# Power and pressure scaling of a recombination-dominated global model

## Statement

Consider a steady discharge of volume $V$ in an attaching gas of density $n_g$ and pressure $p$, whose electrons absorb the power $P$. Let $n_e$, $n_+$ and $n_-$ be the densities of electrons, positive ions and negative ions, and let $\alpha=n_-/n_e$ be the electronegativity. Under the premises listed below, if volume recombination removes nearly all positive ions and $\alpha\gg1$, the electron temperature $T_e$ is the root of

$$K_{iz}(T_e)=K_{att}(T_e), \tag{1}$$

and to leading order

$$n_e=\frac{P}{eE_cK_{iz}n_gV}, \tag{2}$$

$$n_+\simeq n_-\simeq\sqrt{\frac{P}{eE_cVK_{rec}}}, \tag{3}$$

$$\alpha\simeq n_gK_{iz}\sqrt{\frac{eE_cV}{K_{rec}P}}. \tag{4}$$

Here $K_{iz}$, $K_{att}$ and $K_{rec}$ are the rate coefficients of ionization, attachment and ion–ion recombination, and $E_c$ is the collisional energy cost per electron–ion pair created. Units are SI and $e$ is the elementary charge. The electron temperature and the energies $E$ are expressed in volts, so that $eT_e$ and $eE_c$ are in joules.

At fixed gas composition, gas temperature and volume, these equations give the following scalings.

| Quantity | Dependence on pressure | Dependence on power |
|---|---|---|
| $T_e$ | none | none |
| $n_e$ | $p^{-1}$ | $P$ |
| $n_+$, $n_-$ | none | $P^{1/2}$ |
| $\alpha$ | $p$ | $P^{-1/2}$ |

If positive ions are lost to the wall with frequency $\nu$, the two conditions amount to the power window

$$\frac{eE_cV\nu^2}{K_{rec}}\;\ll\;P\;\ll\;\frac{eE_cV(n_gK_{iz})^2}{K_{rec}}, \tag{5}$$

with $E_c$ and $K_{iz}$ evaluated at the root of (1).

## Premises

1. **Uniform steady state.** Densities and $T_e$ are constant in time and uniform over $V$, and $n_e>0$.

2. **Quasineutrality.** There is one species of positive ion and one of negative ion, each singly charged, and $n_+=n_-+n_e=(1+\alpha)n_e$.

3. **Fixed gas.** The neutral gas is ideal, $n_g=p/(k_BT_g)$, where $k_B$ is the Boltzmann constant. Its temperature $T_g$ and its composition do not change with $p$ or $P$; reaction products are replaced by feed gas.

4. **Electron collisions.** The electrons are Maxwellian, and their rate coefficients are smooth positive functions of $T_e$ alone. The ratio $K_{iz}/K_{att}$ increases strictly with $T_e$ and passes through 1, with nonzero slope, at a temperature $T_0$.

5. **Reactions.** Positive ions are made by single-step electron-impact ionization and negative ions by two-body attachment. They destroy each other by two-body recombination with a constant $K_{rec}$. The model contains no detachment and no electron–ion recombination.

6. **Walls.** The plasma potential confines the negative ions. Positive ions reach the wall at the total rate $\nu n_+V$, where $\nu$ is a constant of the model. The net current to the wall is zero, so electrons leave at the same rate.

7. **Energy.** The electrons spend the power $P$ in collisions with the gas and in escaping to the wall. Each escape costs the constant energy $eE_w$, the sum of the electron's kinetic energy at the wall and the potential barrier it has climbed.

## Derivation

### Step 1. Particle balances

Per unit volume, ionization creates positive ions at the rate $K_{iz}n_gn_e$. In the steady state this equals their loss by recombination and at the wall:

$$K_{iz}n_gn_e=K_{rec}n_+n_-+\nu n_+. \tag{6}$$

Negative ions are created by attachment. By premises 5 and 6 their sole loss is recombination:

$$K_{att}n_gn_e=K_{rec}n_+n_-. \tag{7}$$

Subtracting (7) from (6) gives

$$(K_{iz}-K_{att})\,n_gn_e=\nu n_+. \tag{8}$$

This is the electron balance: the electrons freed by ionization and not captured by attachment leave through the wall. It follows from the two ion balances and adds no independent condition.

Define the ratio of wall loss to recombination loss of positive ions,

$$\varepsilon=\frac{\nu n_+}{K_{rec}n_+n_-}=\frac{\nu}{K_{rec}n_-}. \tag{9}$$

Recombination removes the fraction $1/(1+\varepsilon)$ of the positive ions, so "recombination-dominated" means $\varepsilon\ll1$. Dividing (6) by (7) gives

$$\frac{K_{iz}(T_e)}{K_{att}(T_e)}=1+\varepsilon. \tag{10}$$

Inserting $n_-=\alpha n_e$ and $n_+=(1+\alpha)n_e$ in (7) and dividing by $K_{rec}n_e^2$ gives

$$\alpha(1+\alpha)=\frac{K_{att}n_g}{K_{rec}n_e}. \tag{11}$$

### Step 2. Power balance

Let a collision of type $j$, with rate coefficient $K_j$, take the mean energy $eE_j$ from the electron population. The collisional power loss per unit volume is then $en_gn_eL$, where

$$L(T_e)=\sum_jK_jE_j\equiv K_{iz}E_c. \tag{12}$$

The sum covers all electron–neutral processes of the model, including ionization and attachment. Equation (12) defines $E_c$ by charging the whole collisional loss to the ionization events. By premises 3 and 4, $E_c$ is a function of $T_e$ alone.

Adding the wall loss of premise 7 gives

$$P=eV\left(Ln_gn_e+E_w\nu n_+\right). \tag{13}$$

By (8) and (10), $\nu n_+=\varepsilon K_{att}n_gn_e$. Substituting this in (13) and solving for the electron density yields

$$n_e=\frac{P}{eVn_g\left(L+\varepsilon K_{att}E_w\right)}. \tag{14}$$

Equations (9), (10), (11) and (14) follow from the premises with no restriction on the size of $\varepsilon$ or $\alpha$.

### Step 3. The limit of vanishing wall loss

Set $\nu=0$, so that $\varepsilon=0$. Equation (10) becomes (1), and by premise 4 its unique root is $T_e=T_0$. Neither $n_g$ nor $P$ appears in (1), so $T_0$ is independent of pressure and power. The same holds for

$$K_0=K_{iz}(T_0)=K_{att}(T_0),\qquad E_0=E_c(T_0).$$

With $L=K_0E_0$, equation (14) gives the electron density

$$n_{e0}=\frac{P}{eE_0K_0n_gV}, \tag{15}$$

which is (2). Thus (1) and (2) require small wall loss but place no condition on $\alpha$.

Inserting (15) in (7) cancels both $n_g$ and $K_0$:

$$n_+n_-=\frac{P}{eE_0VK_{rec}}\equiv n_{i0}^2. \tag{16}$$

The power fixes the number $P/(eE_0V)$ of ion pairs made per unit volume and time, and recombination must remove them at that rate whatever the gas density. Inserting (15) in (11) gives

$$\alpha(1+\alpha)=\alpha_0^2,\qquad \alpha_0\equiv n_gK_0\sqrt{\frac{eE_0V}{K_{rec}P}}=\frac{n_{i0}}{n_{e0}}. \tag{17}$$

### Step 4. The limit of large electronegativity

The positive root of (17) is

$$\alpha=\sqrt{\alpha_0^2+\tfrac14}-\tfrac12. \tag{18}$$

The square root lies between $\alpha_0$ and $\alpha_0+\tfrac12$, as squaring shows. Therefore

$$\alpha_0-\tfrac12<\alpha<\alpha_0.$$

The conditions $\alpha\gg1$ and $\alpha_0\gg1$ are thus equivalent, and $\alpha$ differs from $\alpha_0$ by less than the fraction $1/(2\alpha_0)$ of $\alpha_0$. This proves (4). The ion densities are $n_-=\alpha n_{e0}$ and $n_+=(1+\alpha)n_{e0}$. Their ratios to $\alpha_0n_{e0}=n_{i0}$ both tend to 1 as $\alpha_0$ grows, which proves (3).

### Step 5. Scaling exponents

By premise 3, $n_g\propto p$, while $K_0$, $E_0$ and $K_{rec}$ are constants. Equations (15) to (17) then give

$$n_{e0}\propto\frac{P}{p},\qquad n_{i0}\propto P^{1/2},\qquad \alpha_0\propto p\,P^{-1/2},$$

which are the entries of the table. Raising the power lowers the electronegativity because the electron density grows linearly with $P$, whereas the ion densities, limited by a loss quadratic in density, grow as its square root.

The exponents at finite $\alpha$, still for $\nu=0$, follow from the logarithmic differential of (17),

$$\frac{1+2\alpha}{1+\alpha}\,d\ln\alpha=2\,d\ln p-d\ln P.$$

Hence

$$\frac{\partial\ln\alpha}{\partial\ln p}=\frac{2(1+\alpha)}{1+2\alpha},\qquad \frac{\partial\ln\alpha}{\partial\ln P}=-\frac{1+\alpha}{1+2\alpha},$$

and these tend to $1$ and $-\tfrac12$ as $\alpha\to\infty$.

### Step 6. First-order effect of wall loss

Now follow the solution of Step 3 to small nonzero $\varepsilon$. Define the logarithmic slopes at $T_0$,

$$s=\frac{d\ln(K_{iz}/K_{att})}{d\ln T_e},\qquad a=\frac{d\ln K_{att}}{d\ln T_e},\qquad \ell=\frac{d\ln L}{d\ln T_e},$$

where $s>0$ by premise 4. To first order, (10) gives $(T_e-T_0)/T_0=\varepsilon/s$. This shift changes $K_{att}$ by the fraction $a\varepsilon/s$ and $L$ by the fraction $\ell\varepsilon/s$. The bracket in (14) becomes

$$L+\varepsilon K_{att}E_w\simeq K_0E_0(1+b\varepsilon),\qquad b=\frac{\ell}{s}+\frac{E_w}{E_0}.$$

It follows that $n_e\simeq n_{e0}(1-b\varepsilon)$, and then (11) gives

$$\alpha(1+\alpha)\simeq\alpha_0^2\left[1+\left(b+\frac as\right)\varepsilon\right].$$

Take the square root and use $\sqrt{\alpha(1+\alpha)}=\alpha+\tfrac12+O(1/\alpha)$. The result shows that $n_-=\alpha n_e$ differs from $n_{i0}$ by relative terms of first order in $\varepsilon$ and $1/\alpha_0$. In the correction terms, $\varepsilon$ from (9) may therefore be replaced by

$$\varepsilon_0=\frac{\nu}{K_{rec}n_{i0}}=\nu\sqrt{\frac{eE_0V}{K_{rec}P}}. \tag{19}$$

Up to relative terms of second order in $\varepsilon_0$ and $1/\alpha_0$,

$$\begin{aligned}
T_e&\simeq T_0\left(1+\frac{\varepsilon_0}{s}\right),\\
n_e&\simeq n_{e0}\,(1-b\varepsilon_0),\\
n_\pm&\simeq n_{i0}\left[1-\left(b-\frac as\right)\frac{\varepsilon_0}{2}\pm\frac{1}{2\alpha_0}\right],\\
\alpha&\simeq\alpha_0\left[1+\left(b+\frac as\right)\frac{\varepsilon_0}{2}-\frac{1}{2\alpha_0}\right].
\end{aligned} \tag{20}$$

### Step 7. Range of validity

For given $s$, $a$ and $b$, the corrections in (20) vanish as $\varepsilon_0\to0$ and $\alpha_0\to\infty$. Equations (17) and (19) can be written

$$\varepsilon_0=\sqrt{\frac{P_w}{P}},\quad \alpha_0=\sqrt{\frac{P_\alpha}{P}},\qquad P_w=\frac{eE_0V\nu^2}{K_{rec}},\quad P_\alpha=\frac{eE_0V(n_gK_0)^2}{K_{rec}}.$$

Small wall loss requires $P\gg P_w$, and large electronegativity requires $P\ll P_\alpha$. Together these are (5). Since $P_\alpha/P_w=(n_gK_0/\nu)^2$, the window exists when the attachment frequency $n_gK_0$ of an electron greatly exceeds the wall-loss frequency $\nu$ of an ion. Its lower edge is independent of pressure at fixed $\nu$, and its upper edge rises as $p^2$.

### Step 8. Solution without expansion

For $\nu>0$ the balances reduce to one equation for $\varepsilon$. Equation (9) gives $n_-$, equation (7) then gives $n_+/n_e=1+\alpha$, and $n_e=n_-/\alpha$:

$$n_-=\frac{\nu}{K_{rec}\varepsilon},\qquad 1+\alpha=\frac{n_gK_{att}\varepsilon}{\nu},\qquad n_e=\frac{\nu^2}{K_{rec}\varepsilon\,(n_gK_{att}\varepsilon-\nu)}. \tag{21}$$

Substitution in (14) yields

$$P=\frac{eVn_g\nu^2\left(L+\varepsilon K_{att}E_w\right)}{K_{rec}\varepsilon\,(n_gK_{att}\varepsilon-\nu)}. \tag{22}$$

Here $L$ and $K_{att}$ are evaluated at the temperature that (10) assigns to $\varepsilon$. A positive electron density requires $n_gK_{att}\varepsilon>\nu$.

## Numerical illustration: a model iodine source

An I₂ source has a volume of 2000 cm³ (2 litres) and a pressure of 50 mTorr, and its electrons absorb 100 W. The gas is modelled as undissociated I₂, ionized to I₂⁺ and forming I⁻ by dissociative attachment. The electrons lose energy through ionization, one lumped excitation and attachment, with

$$K_{iz}=A_{iz}\exp(-E_{iz}/T_e),\qquad K_{ex}=A_{ex}\exp(-E_{ex}/T_e),\qquad K_{att}=\text{constant}.$$

Ionization costs $E_{iz}$ and excitation costs $E_{ex}$. The attachment frequency is taken to be independent of electron speed, so each attachment removes the Maxwellian mean energy $\tfrac32eT_e$. All parameters in the next table are assumed, and the results are those of the model rather than properties of iodine.

| Assumed parameter | Value |
|---|---|
| $T_g$ | 400 K |
| $A_{iz}$ | 1 × 10⁻¹³ m³/s |
| $E_{iz}$ | 10 V |
| $A_{ex}$ | 5 × 10⁻¹⁴ m³/s |
| $E_{ex}$ | 5 V |
| $K_{att}$ | 1 × 10⁻¹⁵ m³/s |
| $K_{rec}$ | 1 × 10⁻¹³ m³/s |
| $\nu$ | 2000 s⁻¹ |
| $E_w$ | 20 V |

The gas density is 1.21 × 10²¹ m⁻³. Equations (1) and (12) give

$$T_0=\frac{E_{iz}}{\ln(A_{iz}/K_{att})},\qquad E_0=E_{iz}+\frac{K_{ex}(T_0)}{K_0}E_{ex}+\frac32T_0,$$

so $T_0$ is 2.17 V and $E_0$ is 38.3 V. The power window extends from $P_w$ = 0.490 W to $P_\alpha$ = 1.79 × 10⁵ W and contains the operating point. The expansion parameters are $\varepsilon_0$ = 0.0700 and $1/\alpha_0$ = 0.0237.

For this model the slopes are $a=0$, $s=E_{iz}/T_0$ and

$$\ell=\frac{1}{E_0}\left[\frac{E_{iz}^2}{T_0}+\frac{K_{ex}(T_0)}{K_0}\frac{E_{ex}^2}{T_0}+\frac32T_0\right].$$

Their values are $s$ = 4.61 and $\ell$ = 2.79, which give $b$ = 1.13. Solving (22) numerically gives $\varepsilon$ = 0.0737, so recombination removes 93.1 % of the positive ions.

| Quantity | Leading order, (1)–(4) | First order, (20) | Full balances, (21)–(22) |
|---|---|---|---|
| $T_e$ (V) | 2.17 | 2.20 | 2.21 |
| $n_e$ (m⁻³) | 6.76 × 10¹⁵ | 6.22 × 10¹⁵ | 6.24 × 10¹⁵ |
| $n_-$ (m⁻³) | 2.86 × 10¹⁷ | 2.71 × 10¹⁷ | 2.71 × 10¹⁷ |
| $n_+$ (m⁻³) | 2.86 × 10¹⁷ | 2.78 × 10¹⁷ | 2.78 × 10¹⁷ |
| $\alpha$ | 42.3 | 43.4 | 43.5 |

The leading-order electronegativity lies 2.8 % below that of the full balances, and each first-order entry is within 1 % of its full value. By (4), doubling the pressure doubles $\alpha$ and quadrupling the power halves it. For the same two changes the full balances multiply $\alpha$ by 2.01 and 0.485, respectively.

The electronegativity of the full balances follows the $P^{-1/2}$ line of (4) well inside the window (5) and leaves it toward both edges, as the plot against power shows for 50 mTorr, 2000 cm³ and the assumed parameters. Near and below $P_w$, wall loss raises $\alpha$ above the line. Near and above $P_\alpha$, where the electrons are no longer a small part of the negative charge, $\alpha$ falls below the line and follows (18).

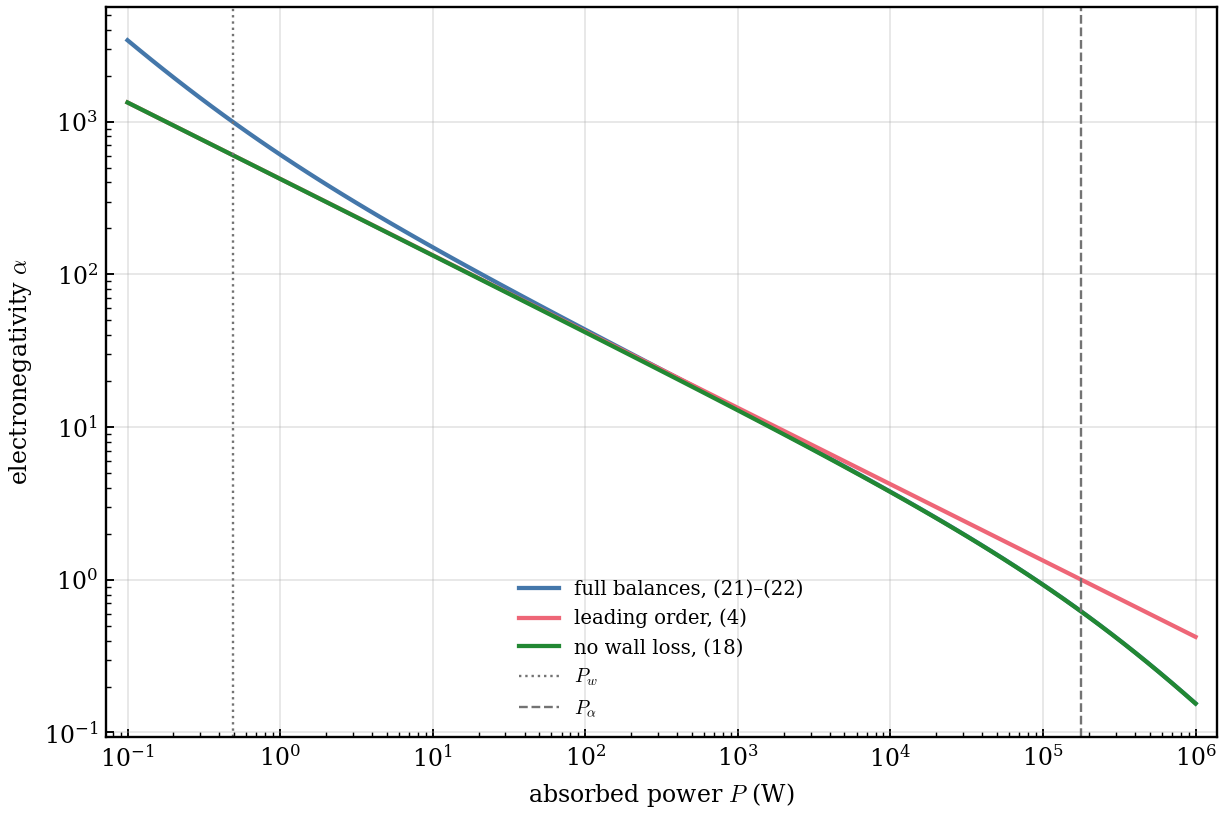

